\section*{Spacing the four levels of a two-bit series cell}

Two magnetic tunnel junctions in series store two bits, and one resistance measurement has to distinguish four states. This guide derives how a given total resistance change should be divided between the junctions so that the closest pair of levels lies as far apart as possible. At each prompt, write down your prediction before you read on.

\section*{1. Premises and conventions}

The derivation uses these premises.

\begin{enumerate}
\item Each junction has two states, parallel (bit value 0) and antiparallel (bit value 1), and all four combinations can be written.
\item The same read current $I>0$ flows through both junctions. Each resistance depends on the state of its own junction, but neither on $I$ nor on the state of the other junction.
\item Junction $i$ has resistance $R_i$ when parallel and $R_i+\Delta_i$ when antiparallel, with $\Delta_i>0$.
\item Wiring and selector add a resistance $R_w$ that is the same in all four states.
\item The total change is fixed:
\begin{equation}
\Delta_1+\Delta_2=D .
\label{eq:total}
\end{equation}
\end{enumerate}

The labels are chosen so that $\Delta_1\ge\Delta_2$. This loses no generality, because exchanging the order of two series resistors leaves their sum unchanged.

\section*{2. The four levels}

\paragraph{Predict.} Which state has the second-lowest resistance: the one with junction 1 antiparallel, or the one with junction 2 antiparallel?

Series resistances add. With bits $b_1,b_2\in\{0,1\}$ the cell resistance is
\begin{equation}
R(b_1,b_2)=R_w+R_1+R_2+b_1\Delta_1+b_2\Delta_2 .
\label{eq:levels}
\end{equation}
Write $R_0=R_w+R_1+R_2$ for the lowest level. Since $0<\Delta_2\le\Delta_1<D$, the levels in ascending order are
\begin{equation}
R_0,\qquad R_0+\Delta_2,\qquad R_0+\Delta_1,\qquad R_0+D .
\label{eq:order}
\end{equation}
The second-lowest level therefore belongs to $(b_1,b_2)=(0,1)$: the junction with the smaller change is the one that is antiparallel.

\paragraph{Predict.} There are three gaps between neighbouring levels. How many different values can they take?

Subtracting neighbours in \eqref{eq:order} gives
\begin{equation}
g_1=\Delta_2,\qquad g_2=\Delta_1-\Delta_2,\qquad g_3=D-\Delta_1=\Delta_2 .
\label{eq:gaps}
\end{equation}
The last equality follows from \eqref{eq:total}. The two outer gaps are equal, since each is produced by switching junction 2 while junction 1 stays put. At most two different values occur, and the smallest gap is
\begin{equation}
G=\min(\Delta_2,\;\Delta_1-\Delta_2).
\label{eq:G}
\end{equation}
The common offset $R_0$ has dropped out, and $R_w$ with it.

As a check, take two identical changes, $\Delta_1=\Delta_2$. The middle gap vanishes, the states $(0,1)$ and $(1,0)$ have the same resistance, and three distinct levels remain. Two equal junctions cannot deliver two bits through this measurement.

\section*{3. What the smallest gap protects}

Before maximising $G$, establish what is gained. At read current $I$, a level $R$ gives the ideal voltage $IR$. Let the measured voltage be $IR+\varepsilon$, where $\varepsilon$ is the reading error, and let three thresholds divide the voltage axis into four decision ranges.

\paragraph{Predict.} If every error satisfies $|\varepsilon|<M$, how large may $M$ be while all four states are still guaranteed to be read correctly?

Put each threshold midway between neighbouring levels. Every ideal voltage is then at least $IG/2$ away from the nearest threshold. An error with $|\varepsilon|<IG/2$ crosses no threshold, so the reading is correct.

No other placement guarantees more. Consider the neighbouring pair whose voltages differ by $IG$. The distances from these two voltages to the threshold between them add up to $IG$, so at least one distance is no larger than $IG/2$. An error slightly larger than $IG/2$ with the appropriate sign carries that state across the threshold. The greatest guaranteed error bound is thus
\begin{equation}
M=\frac{IG}{2}.
\label{eq:margin}
\end{equation}
At fixed read current, maximising the worst-case margin is the same problem as maximising $G$.

\section*{4. The optimum}

\paragraph{Predict.} Increasing $\Delta_2$ at fixed $D$ widens the outer gaps. What happens to the middle gap, and how fast?

From \eqref{eq:total}, $\Delta_1=D-\Delta_2$, so
\begin{equation}
g_2=D-2\Delta_2 .
\label{eq:middle}
\end{equation}
The middle gap shrinks by two units for each unit added to an outer gap. The three gaps share a fixed budget:
\begin{equation}
g_1+g_2+g_3=\Delta_2+(D-2\Delta_2)+\Delta_2=D .
\label{eq:budget}
\end{equation}
The smallest of three numbers cannot exceed their average. Hence
\begin{equation}
G\le\frac{D}{3}.
\label{eq:bound}
\end{equation}

A bound becomes a maximum when some design reaches it. Suppose $G=D/3$. Then every gap is at least $D/3$. If any one were larger, the sum would exceed $D$, contradicting \eqref{eq:budget}. All three gaps must therefore equal $D/3$. Setting $g_1=D/3$ in \eqref{eq:gaps} gives
\begin{equation}
\Delta_2=\frac{D}{3},\qquad \Delta_1=\frac{2D}{3},\qquad \frac{\Delta_1}{\Delta_2}=2 .
\label{eq:opt}
\end{equation}
Conversely, inserting these changes into \eqref{eq:gaps} makes all three gaps $D/3$, so the bound is reached. Up to exchange of labels, this division is the unique optimum:
\begin{equation}
G_{\max}=\frac{D}{3}\quad\text{at}\quad \Delta_1:\Delta_2=2:1 .
\label{eq:result}
\end{equation}

The result has a binary reading. With $\Delta_2=D/3$, equation \eqref{eq:levels} becomes
\begin{equation}
R(b_1,b_2)=R_0+\frac{D}{3}\,(2b_1+b_2).
\label{eq:binary}
\end{equation}
The bracket takes the values 0, 1, 2 and 3. Junction 1 holds the more significant bit and junction 2 the less significant bit.

\section*{5. Away from the optimum}

Let $\rho=\Delta_1/\Delta_2\ge1$. Together with \eqref{eq:total} this gives
\begin{equation}
\Delta_2=\frac{D}{1+\rho},\qquad \Delta_1=\frac{\rho D}{1+\rho}.
\label{eq:shares}
\end{equation}
Substitution into \eqref{eq:G} yields
\begin{equation}
\frac{G}{D}=\frac{\min(1,\rho-1)}{1+\rho}
=\begin{cases}
\dfrac{\rho-1}{\rho+1}, & 1\le\rho\le2,\\[2ex]
\dfrac{1}{\rho+1}, & \rho\ge2 .
\end{cases}
\label{eq:curve}
\end{equation}
Below $\rho=2$ the middle gap is the smallest; above it, the outer gaps are.

The change of branch in \eqref{eq:curve} appears as a crossing when the middle gap and the two equal outer gaps are plotted against $\rho$ at fixed $D$, each divided by $D$. The smallest gap $G/D$ follows whichever curve is lower: it rises along the middle gap up to $\rho=2$, meets the bound $1/3$ at the crossing, and then falls along the outer gaps.

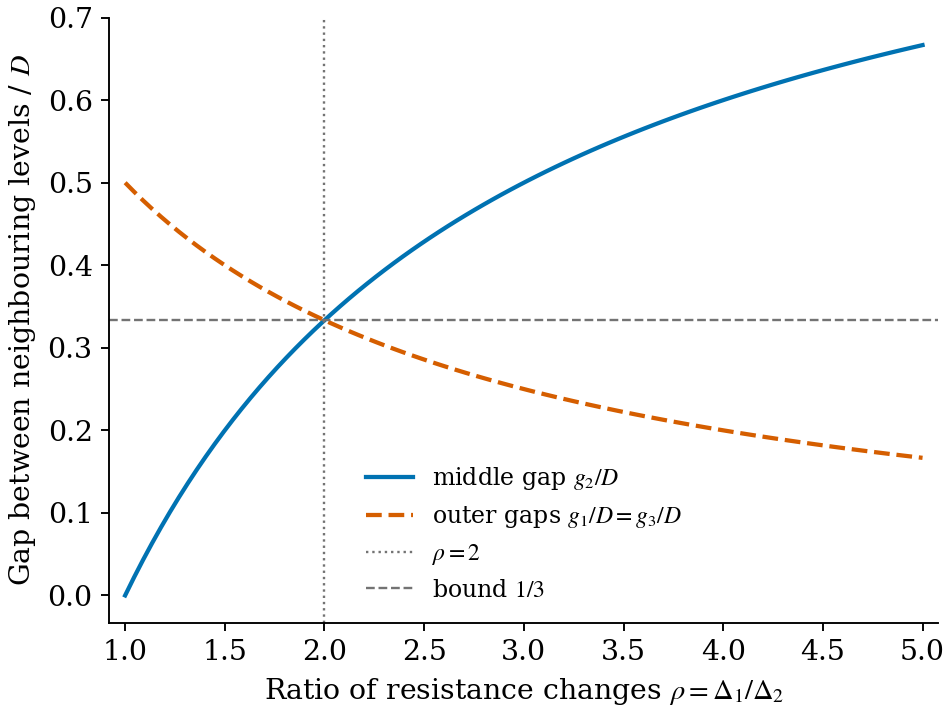

\paragraph{Predict.} Would setting the derivative of $G/D$ to zero have located the maximum?

Differentiate each branch in its interior:
\begin{equation}
\frac{d}{d\rho}\frac{\rho-1}{\rho+1}=\frac{2}{(\rho+1)^2},
\qquad
\frac{d}{d\rho}\frac{1}{\rho+1}=-\frac{1}{(\rho+1)^2}.
\label{eq:slopes}
\end{equation}
Neither derivative vanishes at finite $\rho$. The function rises up to $\rho=2$ and falls beyond it, so its maximum is a corner, which a search for zero slope misses.

At the corner the slopes are $2/9$ from below and $-1/9$ from above. To first order, a ratio that is too small by a given amount costs twice as much gap as a ratio that is too large by the same amount.

To turn this into a tolerance, define the spacing efficiency
\begin{equation}
\eta=\frac{G}{D/3}=\frac{3\min(1,\rho-1)}{1+\rho},
\label{eq:eta}
\end{equation}
which compares the smallest gap with the best one available for the same $D$. Demand $\eta\ge q$ with $0<q\le1$.

\paragraph{Predict.} How many limits on $\rho$ does this demand produce?

Each branch supplies one. On the lower branch,
\begin{equation}
3(\rho-1)\ge q(\rho+1)
\;\Longrightarrow\;
(3-q)\rho\ge3+q
\;\Longrightarrow\;
\rho\ge\frac{3+q}{3-q},
\label{eq:lower}
\end{equation}
where division by $3-q$ preserves the inequality because $3-q>0$. On the upper branch,
\begin{equation}
3\ge q(1+\rho)
\;\Longrightarrow\;
\rho\le\frac{3}{q}-1 .
\label{eq:upper}
\end{equation}
The permitted window is
\begin{equation}
\frac{3+q}{3-q}\le\rho\le\frac{3}{q}-1 .
\label{eq:window}
\end{equation}
For $q=1$ both ends equal 2, and the window closes on the optimum.

\section*{6. From resistance changes to areas}

Now add premises about the junctions. Both have the same resistance-area product $K$, defined in the parallel state, and the same tunnel magnetoresistance ratio $T$, defined relative to the parallel resistance:
\begin{equation}
R_i=\frac{K}{A_i},\qquad T=\frac{\Delta_i}{R_i}.
\label{eq:RA}
\end{equation}
Here $A_i$ is the junction area, and the current density is taken as uniform over it.

\paragraph{Predict.} Which junction should have the larger area: the one with the larger change or the one with the smaller change?

Combining the two relations gives
\begin{equation}
\Delta_i=\frac{TK}{A_i},\qquad
\rho=\frac{\Delta_1}{\Delta_2}=\frac{A_2}{A_1}.
\label{eq:area}
\end{equation}
The ratio is inverted: the junction with the smaller area has the larger resistance change. The optimum $\rho=2$ requires
\begin{equation}
A_2=2A_1 .
\label{eq:arearatio}
\end{equation}
For circular junctions of diameters $d_i$, the areas are $A_i=\pi d_i^2/4$, so
\begin{equation}
\rho=\left(\frac{d_2}{d_1}\right)^2,\qquad
d_2=\sqrt2\,d_1\ \text{at the optimum}.
\label{eq:diam}
\end{equation}
A diameter ratio of 2 would give $\rho=4$, and by \eqref{eq:curve} a smallest gap of $D/5$ instead of $D/3$.

The value of $D$ sets the absolute areas. Inserting $\Delta_1=2D/3$ and $\Delta_2=D/3$ into \eqref{eq:area} gives
\begin{equation}
A_1=\frac{3TK}{2D},\qquad A_2=\frac{3TK}{D}.
\label{eq:absarea}
\end{equation}

If the junctions differ in $K$ and $T$, the same steps give $\Delta_i=T_iK_i/A_i$, and the condition $\Delta_1=2\Delta_2$ becomes
\begin{equation}
\frac{A_2}{A_1}=2\,\frac{T_2K_2}{T_1K_1}.
\label{eq:unequal}
\end{equation}
The 2 to 1 rule for the resistance changes survives. The 2 to 1 rule for the areas requires equal products $T_iK_i$.

\section*{7. A different constraint: the smaller junction is given}

Suppose that $A_1$, and hence $\Delta_1$, is fixed, while $A_2\ge A_1$ is free. Changing $A_2$ now changes $D$, so premise \eqref{eq:total} no longer applies.

\paragraph{Predict.} Does the optimal ratio move?

The smallest gap is still given by \eqref{eq:G}. Its two candidates now satisfy
\begin{equation}
\Delta_2+(\Delta_1-\Delta_2)=\Delta_1 .
\label{eq:sumtwo}
\end{equation}
The smaller of two numbers cannot exceed half their sum, so
\begin{equation}
G\le\frac{\Delta_1}{2},
\label{eq:boundtwo}
\end{equation}
with equality when $\Delta_2=\Delta_1-\Delta_2$, that is, when $\Delta_1=2\Delta_2$. The optimal ratio is again 2 to 1. The total change at this optimum is $D=3\Delta_1/2$, so the gap $\Delta_1/2$ again equals $D/3$.

The two constraints agree on the ratio but answer different questions. With fixed $D$, both areas are adjusted to \eqref{eq:absarea}. With fixed $A_1$, the second area alone is adjusted to $2A_1$.

\section*{8. Numerical illustration}

Consider a model cell of two stacked, circular MgO-barrier junctions with diameters $d_1=$ 40 nm and $d_2=$ 57 nm. Both have an assumed resistance-area product $K=$ 10 $\Omega\,\mu\mathrm{m}^2$ and an assumed magnetoresistance ratio $T=$ 100\,\%. The assumed read current is 10 $\mu$A, and $R_w$ is set to zero. The resistances and voltages below are those of this model.

\paragraph{Predict.} Is the smallest gap the middle one or an outer one?

Equation \eqref{eq:diam} gives $\rho=$ 2.031. This lies above 2, so the outer gaps are the smallest. From \eqref{eq:RA}, the parallel resistances are $R_1=$ 7.958 k$\Omega$ and $R_2=$ 3.919 k$\Omega$. The changes are $\Delta_1=$ 7.958 k$\Omega$ and $\Delta_2=$ 3.919 k$\Omega$, with the sum $D=$ 11.877 k$\Omega$. The four levels follow from \eqref{eq:levels}:

\begin{center}
\begin{tabular}{ccc}
$(b_1,b_2)$ & Resistance (k$\Omega$) & Voltage (mV)\\
\hline
$(0,0)$ & 11.877 & 118.8\\
$(0,1)$ & 15.795 & 158.0\\
$(1,0)$ & 19.834 & 198.3\\
$(1,1)$ & 23.753 & 237.5
\end{tabular}
\end{center}

The outer gaps are 3.919 k$\Omega$ and the middle gap is 4.039 k$\Omega$. Thus $G=$ 3.919 k$\Omega$, compared with the bound $D/3=$ 3.959 k$\Omega$ for the same total change. The spacing efficiency is $\eta=$ 99.0\,\%. With midpoint thresholds, \eqref{eq:margin} guarantees correct reading for errors smaller than 19.6 mV.

Reaching the bound at the same $D$ requires, by \eqref{eq:absarea}, diameters of 40.10 nm and 56.71 nm. If $d_1$ is held at 40 nm instead, the best second diameter is $\sqrt2\,d_1=$ 56.57 nm, and the smallest gap becomes $\Delta_1/2=$ 3.979 k$\Omega$.

Finally, require an efficiency of at least 90\,\%. With $d_1$ held fixed, \eqref{eq:window} and \eqref{eq:diam} allow $d_2$ from 54.5 nm to 61.1 nm. The chosen diameter of 57 nm lies inside this window.